# Which loaded Q minimises close-in oscillator phase noise?

## Question

I am designing an oscillator around a 100 MHz piezoelectric-on-silicon resonator. A transformer at each port sets how strongly the amplifier loads the resonator.

Weak loading raises the loaded quality factor $Q_L$, so the resonator holds the frequency more firmly. It also raises the insertion loss, so less signal reaches the amplifier and its white noise counts for more. The unloaded quality factor $Q_0$, the noise figure and the available output power of the amplifier are all fixed. Which ratio $Q_L/Q_0$ gives the lowest close-in phase noise, and what is the insertion loss there?

## Answer

The optimum is $Q_L=Q_0/2$. The resonator then passes one quarter of the available power, an insertion loss of 6.02 dB. With $x=Q_L/Q_0$, the close-in phase noise is

$$
\mathcal L(f)=\frac{Fk_BT_0}{8Q_0^2P_{av}}\,\frac{f_0^2}{f^2}\,\frac{1}{x^2(1-x)^2}.
$$

The first derivation below follows noise around the feedback loop in the frequency domain. The second follows the phase of the resonator current in time and uses the stored energy.

### Model and conventions

**Resonator.** Near resonance it is a series branch of motional resistance $R_m$, inductance $L$ and capacitance $C$, with $\omega_0=2\pi f_0=1/\sqrt{LC}$. Port capacitances are tuned out and direct feedthrough is absent. The branch is linear.

**Loading.** The amplifier has equal, real input and output resistances $R_A$ and no reverse transmission. Two identical lossless transformers turn each $R_A$ into a resistance $R$ in series with the branch. Hence

$$
Q_0=\frac{\omega_0L}{R_m},\qquad
Q_L=\frac{\omega_0L}{R_m+2R},\qquad
x=\frac{R_m}{R_m+2R},\qquad
1-x=\frac{2R}{R_m+2R}.
$$

"Matched" means here that the two ports are loaded equally. It does not mean zero reflection: at resonance the input reflection coefficient relative to $R$ is

$$
\frac{(R_m+R)-R}{(R_m+R)+R}=x.
$$

**Amplifier.** It limits, so its available output power $P_{av}$ is constant. It passes the phase of its input to its output without delay, and the loop phase is zero at $\omega_0$.

**Noise.** All noise is represented by one white contribution to the wave entering the amplifier. Its one-sided power density is $N=Fk_BT_0$, with noise factor $F$ and $T_0=$ 290 K. Fixed noise figure means that $N$ does not change with the loading. Flicker noise is left out.

**Spectra.** $S_\varphi(f)$ is the one-sided spectral density of phase at offset $f>0$ from the carrier, and $\mathcal L(f)=S_\varphi(f)/2$. Complex amplitudes are rms values with time factor $e^{i\omega t}$.

**Phase error at the amplifier input.** Both derivations need this quantity. Let the carrier power entering the amplifier be $P_{in}$. In a radio-frequency band of width $B$ centred on the carrier, the noise power is $NB$. Half of it, $NB/2$, lies in the quadrature that shifts the phase. This quadrature is a real signal occupying offsets from 0 to $B/2$, so its one-sided density is $(NB/2)/(B/2)=N$. Dividing by the squared carrier amplitude $P_{in}$ gives the density of the added phase error $\psi$:

$$
S_\psi=\frac{N}{P_{in}}.
$$

---

### Derivation 1: noise circulating in the loop

**Step 1: transmission of the resonator.** Let the amplifier output be an emf $E$ behind the transformed resistance $R$. Its available power is $P_{av}=E^2/(4R)$. At offset $f$ from resonance, with $|f|\ll f_0$, the reactance of the branch is

$$
X=\omega L-\frac{1}{\omega C}\simeq 2L(\omega-\omega_0)=4\pi Lf .
$$

The current is $E/(R_m+2R+iX)$. The power reaching the load is $R$ times its squared magnitude. The transmission coefficient $H$, whose squared magnitude is load power divided by available power, is therefore

$$
H(f)=\frac{2R}{R_m+2R+iX}=\frac{1-x}{1+iy},\qquad
y=\frac{2Q_Lf}{f_0}.
$$

At the carrier this gives $P_{in}=(1-x)^2P_{av}$.

**Step 2: transmission of a phase fluctuation.** Let the amplifier output carry a small phase $\theta(t)$. Its complex amplitude is $\sqrt{P_{av}}\,(1+i\theta)$ to first order. The response satisfies $H(-f)=H(f)^*$, so in the time domain it acts on the envelope as a real filter. It turns phase fluctuations into phase fluctuations and does not mix them with amplitude fluctuations. Relative to the transmitted carrier, a phase component $\Theta(f)$ arrives at the amplifier input as

$$
\frac{H(f)}{H(0)}\,\Theta(f)=\frac{\Theta(f)}{1+iy}.
$$

**Step 3: closing the loop.** The amplifier input also receives the phase error $\Psi(f)$ from the noise. The amplifier passes the sum to its output:

$$
\Theta=\frac{\Theta}{1+iy}+\Psi .
$$

Solving for the output phase gives

$$
\Theta=\frac{1+iy}{iy}\,\Psi=\left(1+\frac{1}{iy}\right)\Psi,
\qquad
|\Theta|^2=\left(1+\frac{1}{y^2}\right)|\Psi|^2 .
$$

The limiter holds the output amplitude constant, so the amplitude quadrature of the noise does not appear at the output.

**Step 4: the spectrum.** With $S_\psi=N/P_{in}$ and $P_{in}=(1-x)^2P_{av}$,

$$
\mathcal L(f)=\frac{N}{2P_{av}(1-x)^2}
\left[1+\frac{f_0^2}{4Q_0^2x^2f^2}\right].
$$

Close-in means $f\ll f_0/(2Q_L)$, that is $y\ll1$. The second term in the bracket then dominates, and

$$
\mathcal L(f)\simeq\frac{N}{8Q_0^2P_{av}}\,\frac{f_0^2}{f^2}\,
\frac{1}{[x(1-x)]^2}.
$$

White noise at the amplifier input has become phase noise that falls as $1/f^2$.

**Step 5: the minimum.** The loading enters through $g(x)=x(1-x)$, which is positive for $0<x<1$. Its derivative is $g'=1-2x$ and its second derivative is $-2$. Its one maximum is therefore at

$$
x=\frac12,\qquad g=\frac14 .
$$

Consequently

$$
Q_L=\frac{Q_0}{2},\qquad R=\frac{R_m}{2},\qquad
\mathcal L_{min}(f)=\frac{2Fk_BT_0}{Q_0^2P_{av}}\,\frac{f_0^2}{f^2}.
$$

The transmission at the carrier is $|H(0)|^2=(1-x)^2=1/4$. The insertion loss is $-20\log_{10}(1-x)=20\log_{10}2$, or 6.02 dB.

---

### Derivation 2: phase diffusion and stored energy

This derivation uses neither the transmission coefficient nor a closed-loop transfer function. It asks how far a given phase error of the drive can push the phase of the current already flowing in the resonator.

**Step 1: equation for the current envelope.** Write the motional current as $\sqrt2\,\mathrm{Re}[I(t)e^{i\omega_0t}]$ and the emf as $\sqrt2\,\mathrm{Re}[V(t)e^{i\omega_0t}]$. Differentiating the voltage balance of the series loop once, and inserting these forms, gives

$$
L(\ddot I+2i\omega_0\dot I-\omega_0^2I)
+(R_m+2R)(\dot I+i\omega_0I)+\frac{I}{C}
=\dot V+i\omega_0V .
$$

The terms $-\omega_0^2LI$ and $I/C$ cancel. For envelopes that vary slowly compared with $\omega_0$, the terms $\ddot I$, $(R_m+2R)\dot I$ and $\dot V$ are dropped beside their partners containing $\omega_0$. Division by $i\omega_0$ leaves

$$
2L\dot I+(R_m+2R)I=V .
$$

**Step 2: equation for the phase.** Put $I=|I|e^{i\varphi}$. The amplifier takes its phase from the current, plus the noise error $\psi$, so $V=Ee^{i(\varphi+\psi)}$ with constant $E$. Multiplying the envelope equation by $e^{-i\varphi}$ and separating real and imaginary parts gives

$$
2L\frac{d|I|}{dt}+(R_m+2R)|I|=E\cos\psi,
\qquad
2L|I|\dot\varphi=E\sin\psi .
$$

To first order in $\psi$, the first equation has the steady solution $|I|=E/(R_m+2R)$. The second becomes

$$
\dot\varphi=\frac{E}{2L|I|}\,\psi=\frac{E|I|}{2W}\,\psi,
\qquad W=L|I|^2 .
$$

Here $W$ is the mean stored energy: $L|I|^2/2$ in the inductance and, at resonance, the same amount in the capacitance. No term pulls $\varphi$ back to an earlier value, so phase errors accumulate.

**Step 3: rate of diffusion.** The carrier power entering the amplifier is $P_{in}=R|I|^2$, so $S_\psi=N/(R|I|^2)$. The density of the phase rate is

$$
S_{\dot\varphi}=\left(\frac{E|I|}{2W}\right)^2\frac{N}{R|I|^2}
=\frac{E^2}{4R}\,\frac{N}{W^2}
=\frac{NP_{av}}{W^2}.
$$

The current has cancelled except inside $W$. A white rate with one-sided density $S_{\dot\varphi}$ has the correlation function $(S_{\dot\varphi}/2)\,\delta(t)$. The phase therefore performs a random walk, and over a time $\tau$ its variance grows to

$$
\left\langle[\varphi(t+\tau)-\varphi(t)]^2\right\rangle
=\frac{NP_{av}}{2W^2}\,\tau .
$$

Differentiation in time multiplies a spectral density by $(2\pi f)^2$. Hence

$$
\mathcal L(f)=\frac12\,\frac{S_{\dot\varphi}}{(2\pi f)^2}
=\frac{Fk_BT_0P_{av}}{8\pi^2f^2W^2}.
$$

At fixed $F$ and $P_{av}$, the loading acts through the stored energy alone. The quietest oscillator in this model is the one whose resonator stores the most energy.

**Step 4: the largest stored energy.** Let $P_m=R_m|I|^2$ be the power dissipated in the resonator itself. From $\omega_0L=Q_0R_m$ follows $W=Q_0P_m/\omega_0$. So $W$ is largest when $P_m$ is largest. With $E^2=4RP_{av}$,

$$
\frac{P_m}{P_{av}}=\frac{4RR_m}{(R_m+2R)^2}
=\frac12\left[1-\left(\frac{R_m-2R}{R_m+2R}\right)^2\right].
$$

The square cannot be negative, and it vanishes for $2R=R_m$. This gives the maximum without differentiation:

$$
P_m=\frac{P_{av}}2,\qquad
W_{max}=\frac{Q_0P_{av}}{2\omega_0},\qquad
Q_L=Q_0\,\frac{R_m}{R_m+2R}=\frac{Q_0}{2}.
$$

The power reaching the amplifier is $R|I|^2=P_mR/R_m=P_{av}/4$, which is the same insertion loss of 6.02 dB.

**Step 5: the noise law.** Inserting $W_{max}$ gives

$$
\mathcal L_{min}(f)=\frac{Fk_BT_0P_{av}}{8\pi^2f^2}\,
\frac{4\omega_0^2}{Q_0^2P_{av}^2}
=\frac{2Fk_BT_0}{Q_0^2P_{av}}\,\frac{f_0^2}{f^2},
$$

as in the first derivation. For any loading, the definitions of $x$ and $1-x$ give $P_m=2x(1-x)P_{av}$. Inserting the corresponding $W$ reproduces the full factor $1/[x^2(1-x)^2]$.

The power budget at the optimum also closes. One half of $P_{av}$ is dissipated in the resonator and one quarter enters the amplifier. The remaining quarter is the reflected fraction $x^2$.

---

### Numbers for a model resonator

Take these assumed values: $Q_0=$ 8000, $R_m=$ 400 Ω, $R_A=$ 50 Ω, $P_{av}=$ 0.1 mW and $F=$ 2. The required load is $R=R_m(1-x)/(2x)$. The transformer turns ratio, resonator side to amplifier side, is $n=\sqrt{R/R_A}$. The close-in formula at an offset of 100 Hz then gives:

| $Q_L/Q_0$ | $R$ (Ω) | $n$ | Insertion loss (dB) | $\mathcal L$ (dBc/Hz) |
|---|---|---|---|---|
| 1/4 | 600 | 3.46 | 2.50 | -113.5 |
| 1/2 | 200 | 2 | 6.02 | -116.0 |
| 3/4 | 66.7 | 1.15 | 12.0 | -113.5 |

The first and last rows have equal noise because $x(1-x)$ is unchanged when $x$ and $1-x$ are exchanged. Both lie 2.50 dB above the minimum. Their insertion losses differ, so insertion loss by itself does not rank the designs.

The close-in phase noise $\mathcal L$ at an offset of 100 Hz is plotted against $Q_L/Q_0$, with $Q_0=$ 8000, $P_{av}=$ 0.1 mW and $F=$ 2 held fixed. The curve is symmetric about its single minimum at $Q_L/Q_0=1/2$. It is shallow near the minimum and climbs steeply towards very heavy and very weak loading.

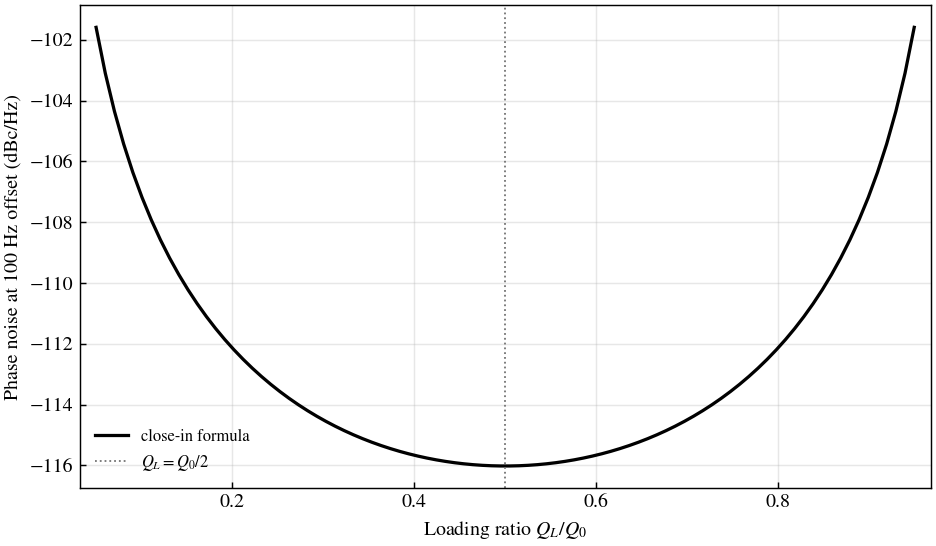

At the optimum the half-bandwidth $f_0/(2Q_L)$ is 12.5 kHz. The offset in the table is less than one hundredth of this, which satisfies the close-in condition. The stored energy is 6.37 × 10⁻¹⁰ J.

### What each route assumes

**Both routes** use the model stated at the start: a linear series resonator, equal resistive loading, lossless transformers, an amplifier without delay that preserves phase, and white noise of fixed density $N$. Both also treat $\psi$ as small and take $f\ll f_0$.

**Derivation 1** needs the resonator response to be symmetric about the carrier, so that phase and amplitude fluctuations stay separate. It gives the phase at the amplifier output, including the white floor. Its optimum at one half rests on the close-in condition. Without that condition, set $b=f_0/(2Q_0f)$ and minimise

$$
\frac{1+b^2/x^2}{(1-x)^2}.
$$

Setting the logarithmic derivative to zero gives

$$
x^3+2b^2x-b^2=0,
\qquad\text{or}\qquad
x=\frac12-\frac{x^3}{2b^2}.
$$

The optimum thus lies below one half at any finite offset and tends to one half as $f\to0$. For the model resonator at an offset of 10 kHz it is $x=$ 0.411.

**Derivation 2** needs an envelope that changes slowly over one carrier period and a constant drive amplitude. It gives the phase $\varphi$ of the resonator current. For that phase, the $1/f^2$ law and the optimum at one half hold without the condition $f\ll f_0/(2Q_L)$. The amplifier output has the phase $\varphi+\psi$. The close-in condition returns when $\psi$ is dropped there.

**The fixed power matters in both routes.** The result belongs to fixed *available* power. Two other constraints move the optimum:

- Suppose the total power supplied by the emf, $P_E=E|I|=2(1-x)P_{av}$, is fixed, including the part lost in the output resistance. Substituting for $P_{av}$ makes the noise proportional to $1/[x^2(1-x)]$. Its minimum is at $Q_L/Q_0=2/3$.
- Suppose the power actually delivered to the resonator and its load, $P_d=(1-x^2)P_{av}$, is fixed. The noise is then proportional to $(1+x)/[x^2(1-x)]$. The minimum satisfies $x^2+x-1=0$, so $Q_L/Q_0=(\sqrt5-1)/2$, or 0.618.

For an amplifier specified by its available output power, the design rule is $R=R_m/2$ at each port. This makes the total external resistance equal to the motional resistance.